# Two-frequency unwrapping: range and phase-noise tolerance

## 1. Conventions and claim

A continuous-wave time-of-flight pixel measures the phase lag of modulated light returned from a target at distance $d$. The light travels at the vacuum speed $c$, so the delay is $2d/c$. Lags are counted positive and given in radians. The two modulation frequencies are

$$f_1=M_1f_0,\qquad f_2=M_2f_0,$$

with coprime positive integers $M_1$, $M_2$. Define the length $R=c/(2f_0)$ and the scaled distance $x=d/R$. The unwrapped lags are

$$\theta_i=\frac{4\pi f_i d}{c}=2\pi M_i x,\qquad i=1,2. \tag{1}$$

One frequency alone repeats after $R_i=c/(2f_i)=R/M_i$. The pixel reports

$$\phi_i=2\pi M_i x+e_i-2\pi n_i,\qquad 0\le\phi_i<2\pi, \tag{2}$$

where $e_i$ is a real phase error and $n_i$ the integer wrap count. The count belongs to the noisy phase: an error that carries the phase through $0$ or $2\pi$ changes $n_i$.

Replacing $x$ by $x+1$ leaves both readings unchanged and adds $(M_1,M_2)$ to $(n_1,n_2)$. The **wrap class** of $(n_1,n_2)$ is therefore defined as the set of pairs $(n_1+tM_1,\,n_2+tM_2)$ with integer $t$. Write

$$K=\frac{M_2\phi_1-M_1\phi_2}{2\pi},\qquad k=M_1n_2-M_2n_1,\qquad \varepsilon=M_2e_1-M_1e_2, \tag{3}$$

and let $\hat k$ be the integer nearest to $K$.

**Claim.**

1. The joint unambiguous range, meaning the smallest positive shift of $d$ that leaves both error-free readings unchanged, is $R=c/(2f_0)$.
2. The integer $k$ labels the wrap classes one to one, and $\hat k=k$ if $|M_2e_1-M_1e_2|<\pi$.

## 2. Route A: integer algebra

**A1. Bézout's identity.** Since $M_1$ and $M_2$ are coprime, there are integers $a$, $b$ with

$$aM_1-bM_2=1. \tag{4}$$

**A2. Range.** By (1), a shift $\Delta x$ leaves both error-free readings unchanged iff $M_1\Delta x$ and $M_2\Delta x$ are both integers. In that case (4) gives

$$\Delta x=a\,(M_1\Delta x)-b\,(M_2\Delta x),$$

so $\Delta x$ is itself an integer. Conversely, every integer $\Delta x$ makes both products integers. The smallest positive shift is $\Delta x=1$, that is, $\Delta d=c/(2f_0)$. This proves part 1.

**A3. Eliminate the distance.** Multiply (2) for $i=1$ by $M_2$, multiply it for $i=2$ by $M_1$, and subtract. The terms $2\pi M_1M_2x$ cancel:

$$M_2\phi_1-M_1\phi_2=2\pi(M_1n_2-M_2n_1)+M_2e_1-M_1e_2 .$$

In the notation (3),

$$K=k+\frac{\varepsilon}{2\pi}. \tag{5}$$

**A4. The label fixes the class.** Adding $(M_1,M_2)$ to $(n_1,n_2)$ changes $k$ by $M_1M_2-M_2M_1=0$, so $k$ is constant on a class. For the converse, set $t=an_1-bn_2$. Then

$$bk+tM_1=(aM_1-bM_2)\,n_1=n_1,$$

$$ak+tM_2=(aM_1-bM_2)\,n_2=n_2,$$

or

$$(n_1,n_2)=k\,(b,a)+t\,(M_1,M_2). \tag{6}$$

Every pair with label $k$ thus lies in the class of $(bk,ak)$. By (4) that pair has label $k$ for any integer $k$. Classes and integers correspond one to one.

**A5. Round.** Since $k$ is an integer, (5) gives $\hat k=k+m$, where $m$ is the integer nearest to $\varepsilon/2\pi$. Hence $m=0$ if

$$|M_2e_1-M_1e_2|<\pi. \tag{7}$$

This proves part 2. For $|\varepsilon|>\pi$ the rounded label is wrong. At $|\varepsilon|=\pi$ there is a tie.

**A6. Recover the distance.** Take $(\hat n_1,\hat n_2)=\hat k\,(b,a)$ and form

$$\hat x_i=\frac{\phi_i+2\pi\hat n_i}{2\pi M_i},\qquad \hat x=w_1\hat x_1+w_2\hat x_2,\qquad w_1+w_2=1. \tag{8}$$

By (6), $(\hat n_1,\hat n_2)-(n_1,n_2)=m(b,a)-t(M_1,M_2)$. Insert this and (2) into (8). Both $\hat x_i$ contain the same integer $-t$, which drops out when the average is reduced modulo 1:

$$\hat x\equiv x+\frac{1}{2\pi}\left(\frac{w_1e_1}{M_1}+\frac{w_2e_2}{M_2}\right)+m\left(\frac{w_1b}{M_1}+\frac{w_2a}{M_2}\right)\pmod 1. \tag{9}$$

The reported distance is $\hat d=R\hat x$, with $\hat x$ reduced to $[0,1)$. The first bracket is an error linear in the $e_i$. The last term is a discrete jump caused by a wrong label.

**A7. Bounded errors.** If $|e_1|\le\delta$ and $|e_2|\le\delta$, then $|\varepsilon|\le(M_1+M_2)\delta$, with equality at $e_1=-e_2=\pm\delta$. So (7) holds for all such errors iff

$$\delta<\frac{\pi}{M_1+M_2}. \tag{10}$$

## 3. Route B: geometry on the phase torus

Treat $\boldsymbol\phi=(\phi_1,\phi_2)$ as a point of the plane, and identify points that differ by a vector of the lattice $2\pi\mathbb Z^2$. The result is a torus of area $4\pi^2$. With $\mathbf M=(M_1,M_2)$, the error-free reading moves along the curve $2\pi x\mathbf M$ as $x$ grows.

**B1. The curve closes at $x=1$.** Let $G$ be the set of $x$ for which $2\pi x\mathbf M$ is a lattice point. It is an additive group and contains 1. Its elements are multiples of $1/M_1$, so it is discrete.

A discrete nonzero subgroup of the reals consists of the multiples of its smallest positive element. Because 1 is such a multiple, that element is $1/q$ for a positive integer $q$. Then $M_1/q$ and $M_2/q$ are integers, and coprimality forces $q=1$. Hence $G=\mathbb Z$.

Two values of $x$ give the same point of the torus iff their difference lies in $G$. The curve therefore does not cross itself, and it first closes at $d=c/(2f_0)$. This proves part 1. The length of the closed curve is

$$L=2\pi|\mathbf M|,\qquad |\mathbf M|=\sqrt{M_1^2+M_2^2}.$$

**B2. Strands.** Unrolled into the plane, the curve becomes the family of lines of direction $\mathbf M$ through all lattice points. Call these lines strands.

By (2), the point $\boldsymbol\phi-\mathbf e$ lies on the strand through $-2\pi\mathbf n$, where $\mathbf e=(e_1,e_2)$ and $\mathbf n=(n_1,n_2)$. Call this the true strand. Two lattice points share a strand iff they differ by $2\pi t\mathbf M$ with $t\in G=\mathbb Z$. Strands and wrap classes therefore correspond one to one.

**B3. Spacing from area.** The unit normal to the strands is

$$\mathbf u=\frac{(M_2,\,-M_1)}{|\mathbf M|}.$$

The offsets of the strands along $\mathbf u$ are the projections of the lattice points, so they form an additive group. The closed curve crosses the edges of the square cell finitely often, so finitely many strands meet any bounded region. The group of offsets is thus discrete, and the strands have a uniform spacing $s$.

Take a half-open rectangle with one side of length $L$ on a strand and the other side of length $s$ along $\mathbf u$. Any point of the plane is carried into it by a unique lattice translation: the offset fixes the translation up to multiples of $2\pi\mathbf M$, and the position along the strand fixes the multiple. The rectangle covers the torus once, so $Ls=4\pi^2$ and

$$s=\frac{2\pi}{|\mathbf M|}. \tag{11}$$

**B4. Choose the nearest strand.** The offsets of the reading and of the true strand are

$$\boldsymbol\phi\cdot\mathbf u=\frac{M_2\phi_1-M_1\phi_2}{|\mathbf M|}=sK,\qquad -2\pi\,\mathbf n\cdot\mathbf u=sk .$$

So $k$ numbers the strands consecutively, and $K$ is the transverse coordinate of the reading in units of the spacing. Rounding $K$ selects the nearest strand.

The error moves the reading off the true strand by $\mathbf e\cdot\mathbf u$. The true strand remains the nearest if

$$|\mathbf e\cdot\mathbf u|<\frac s2\quad\Longleftrightarrow\quad\frac{|M_2e_1-M_1e_2|}{|\mathbf M|}<\frac{\pi}{|\mathbf M|}.$$

This is (7), and part 2 is proved again.

**B5. No rule tolerates a larger disc of errors.** Every error with $|\mathbf e|<s/2$ satisfies (7). A reading midway between two strands arises from either of them, with $\mathbf e=\pm(s/2)\,\mathbf u$. No decision rule can then be right in both cases. The largest tolerated radius is $s/2=\pi/|\mathbf M|$, and

$$R\cdot\frac s2=\frac{\pi c}{2\sqrt{f_1^2+f_2^2}}. \tag{12}$$

At fixed $f_1^2+f_2^2$, range and phase tolerance are inversely proportional.

**B6. Unequal weights.** Give the two phases positive scales $\sigma_1$, $\sigma_2$. For the strand through $-2\pi(l_1,l_2)$, numbered $j=M_1l_2-M_2l_1$, put $\psi_i=\phi_i+2\pi l_i$. The misfit of a trial distance $Ry$ is

$$\chi^2(y)=\frac{(\psi_1-2\pi M_1y)^2}{\sigma_1^2}+\frac{(\psi_2-2\pi M_2y)^2}{\sigma_2^2}.$$

Setting the derivative to zero gives

$$\hat y=\frac{M_1\sigma_2^2\psi_1+M_2\sigma_1^2\psi_2}{2\pi\Sigma^2},\qquad \Sigma^2=M_2^2\sigma_1^2+M_1^2\sigma_2^2. \tag{13}$$

With $D=M_2\psi_1-M_1\psi_2=2\pi(K-j)$, the two residuals are $M_2\sigma_1^2D/\Sigma^2$ and $-M_1\sigma_2^2D/\Sigma^2$. Therefore

$$\chi^2_{\min}=\frac{D^2}{\Sigma^2}=\frac{4\pi^2(K-j)^2}{\Sigma^2}. \tag{14}$$

The best strand is $j=\hat k$ for any choice of scales: rounding solves the weighted least-squares problem over all wrap counts. The estimate (13) has the form (8), with $w_1=M_1^2\sigma_2^2/\Sigma^2$ and $w_2=M_2^2\sigma_1^2/\Sigma^2$.

## 4. Consequence for Gaussian errors

Let $e_1$, $e_2$ be independent zero-mean Gaussian variables with standard deviations $\sigma_1$, $\sigma_2$. Then $\varepsilon$ is Gaussian with variance $\Sigma^2$. The probability of a wrong class is the weight of its two tails beyond $\pm\pi$:

$$P=\operatorname{erfc}\!\left(\frac{\pi}{\sqrt2\,\Sigma}\right). \tag{15}$$

On the true strand, (13) has the error

$$\eta=\frac{M_1\sigma_2^2e_1+M_2\sigma_1^2e_2}{2\pi\Sigma^2}.$$

Its covariance with $\varepsilon$ is proportional to $M_1M_2\sigma_1^2\sigma_2^2-M_1M_2\sigma_1^2\sigma_2^2=0$. Uncorrelated jointly Gaussian variables are independent, so selecting the correctly unwrapped readings leaves the distribution of $\eta$ unchanged. Their distance error, taken modulo $R$, is $R\eta$, with standard deviation

$$\sigma_d=\frac{R\,\sigma_1\sigma_2}{2\pi\Sigma}. \tag{16}$$

## 5. Long-range photogate sensor at 15 MHz and 20 MHz

Here $f_0$ is 5 MHz, $M_1=3$, $M_2=4$ and $|\mathbf M|=5$. The single-frequency ranges are 9.99 m and 7.49 m. The joint range is 29.98 m.

Condition (7) reads $|4e_1-3e_2|<\pi$. The bound (10) on each phase is $\pi/7$, or 0.449 rad. The tolerated radius of B5 is $\pi/5$, or 0.628 rad.

**Classes.** Equation (4) is solved by $a=b=-1$, so $(\hat n_1,\hat n_2)=(-\hat k,-\hat k)$. Without errors the range splits into six intervals:

| $x$ | $d$ (m) | $(n_1,n_2)$ | $k=3n_2-4n_1$ |
|---|---|---|---|
| $[0,1/4)$ | 0 to 7.49 | $(0,0)$ | $0$ |
| $[1/4,1/3)$ | 7.49 to 9.99 | $(0,1)$ | $3$ |
| $[1/3,1/2)$ | 9.99 to 14.99 | $(1,1)$ | $-1$ |
| $[1/2,2/3)$ | 14.99 to 19.99 | $(1,2)$ | $2$ |
| $[2/3,3/4)$ | 19.99 to 22.48 | $(2,2)$ | $-2$ |
| $[3/4,1)$ | 22.48 to 29.98 | $(2,3)$ | $1$ |

Since $-3<K<4$, rounding can also return $-3$ or $4$. These label the pairs $(0,-1)$ and $(-1,0)$, reached near $x=0$ when an error carries one phase below zero. Equation (8) covers them without change.

**Three readings.** Place the target at 24 m and take equal scales, so that $w_1=9/25$ and $w_2=16/25$. For each of the chosen error pairs below, the true label is $k=1$.

| $e_1$ | $e_2$ | $\varepsilon$ | $K$ | $\hat k$ | $\hat d$ (m) |
|---|---|---|---|---|---|
| 0.10 | −0.15 | 0.85 | 1.135 | 1 | 23.94 |
| 0.75 | 1.00 | 0 | 1.000 | 1 | 25.19 |
| 0.50 | −0.50 | 3.50 | 1.557 | 2 | 15.51 |

The second error vector is longer than the third, but it points along the strand and keeps the class. The third violates (7) and gives $m=1$. By (9) the estimate then jumps by $-7R/25$, a drop of 8.39 m.

**Random errors.** For $\sigma_1=\sigma_2=\sigma$ we have $\Sigma=5\sigma$ and $\sigma_d=R\sigma/(10\pi)$. Three assumed noise levels give:

| $\sigma$ (rad) | $P$ | $\sigma_d$ (cm) |
|---|---|---|
| 0.10 | 3.3 × 10⁻¹⁰ | 9.54 |
| 0.20 | 0.0017 | 19.1 |
| 0.30 | 0.036 | 28.6 |

**Signal needed.** Model the photogate as delivering, at each frequency, four independent Poisson electron counts $C_p$ with means $B+Q\cos(\theta-p\pi/2)$, where $p=0,1,2,3$ and $0<Q\le B$.

The differences $X=C_0-C_2$ and $Y=C_1-C_3$ are independent. Their means are $2Q\cos\theta$ and $2Q\sin\theta$, and each has variance $2B$. The reading is the argument of $X+\mathrm iY$. To first order in the fluctuations,

$$e=\frac{\cos\theta\,\delta Y-\sin\theta\,\delta X}{2Q},\qquad \sigma^2=\frac{B}{2Q^2}.$$

Take this linearised error as Gaussian, with the same $Q$ and $B$ at both frequencies. Assume a mean count $B$ of 1.00 × 10⁴ electrons and require $P$ to be at most 1.0 × 10⁻⁶. Then (15) limits $\sigma$ to 0.128 rad. The model pixel needs an amplitude $Q$ of at least 551 electrons, and at that amplitude $\sigma_d$ is 12.3 cm.

The probability of a wrong class falls by many orders of magnitude over a small range of noise, as the curves of (15) against $\sigma=\sigma_1=\sigma_2$ show for this sensor and for two other frequency ratios. With $f_2$ held at 20 MHz, the pairs $(M_1,M_2)=(4,5)$ and $(5,6)$ extend the range from 29.98 m to 37.47 m and 44.97 m. In exchange, the largest $\sigma$ that meets the required $P$ drops from 0.128 rad to 0.100 rad and 0.082 rad.

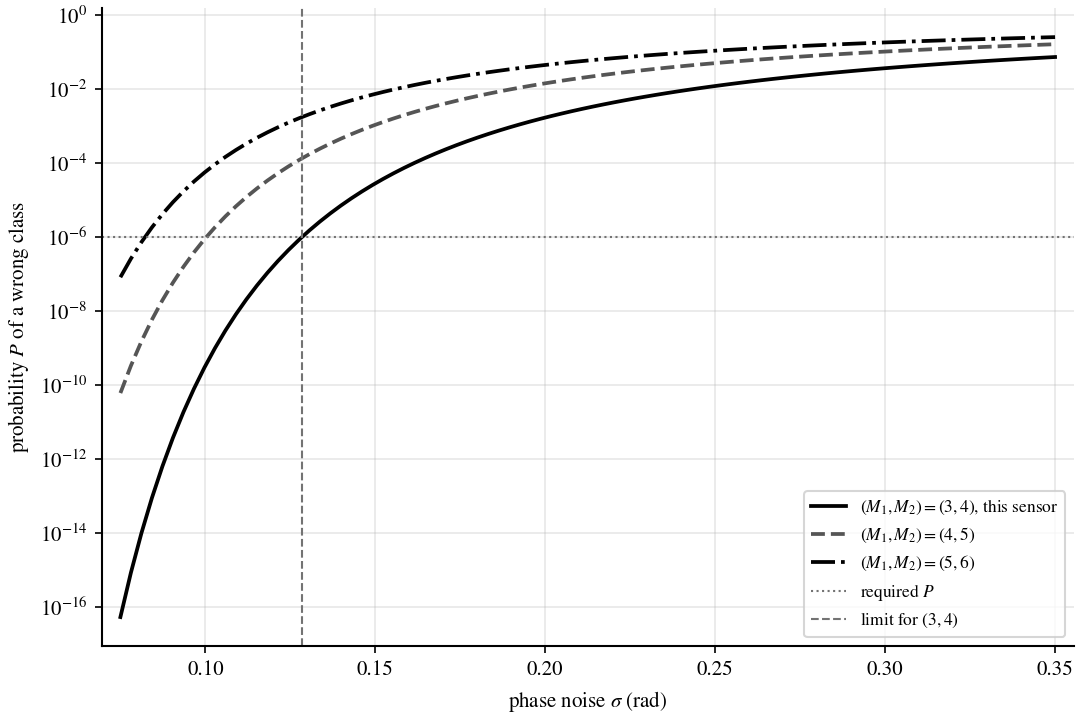

## 6. What each route assumes

**Both routes**

- *Coprime integers.* If $M_1$ and $M_2$ share a greatest common factor $g>1$, the derivations apply with $M_i/g$ and $gf_0$. The range is then $c/(2gf_0)$.
- *A known window.* The readings fix $d$ modulo $R$. An absolute distance requires the target to lie in a known half-open interval of length $R$.
- *One distance, one return.* Any departure from (1) counts as part of $e_i$. A delay $\tau$ common to both channels gives $e_i=2\pi f_i\tau$ and $\varepsilon=0$. It leaves $\hat k=k$ and, by (9), shifts $\hat d$ by $c\tau/2$ modulo $R$.
- *The same distance at both frequencies.* A displacement $\Delta d$ before the second measurement gives $e_2=2\pi M_2\Delta d/R$. With no other error, (7) becomes $|\Delta d|<R/(2M_1M_2)$, which is 1.25 m for this sensor.
- *The stated frequency ratio.* An offset $\Delta f$ of $f_2$ gives $e_2=4\pi\Delta f\,d/c$. With no other error, (7) holds throughout $0\le d<R$ if $|\Delta f|<f_0/(2M_1)$, here 0.833 MHz.

**Route A**

- It uses Bézout's identity, and coprimality enters through (4).
- It needs no measure of distance between phase pairs and no error distribution. The errors may be biased or correlated.
- It takes the combination $K$ as given and leaves the weights in (8) free. In return it supplies the wrap counts (6) and the size of the jump in (9).

**Route B**

- It uses the form of discrete subgroups of the reals and the equal area of all cells that cover the torus once. Coprimality enters through $q=1$ in B1.
- It does not use Bézout's identity but implies it: the strand at offset $s$ contains a lattice point, whose label is $k=1$.
- It needs a measure of misfit, Euclidean in B4 and weighted in B6. By (14) the chosen class does not depend on the weights.
- It derives $K$ as the transverse coordinate and supplies the limit B5 on any decision rule, together with the least-squares weights.

Neither route uses a probability law to obtain $R=c/(2f_0)$ or condition (7). Independent Gaussian errors are an additional premise of (15) and (16).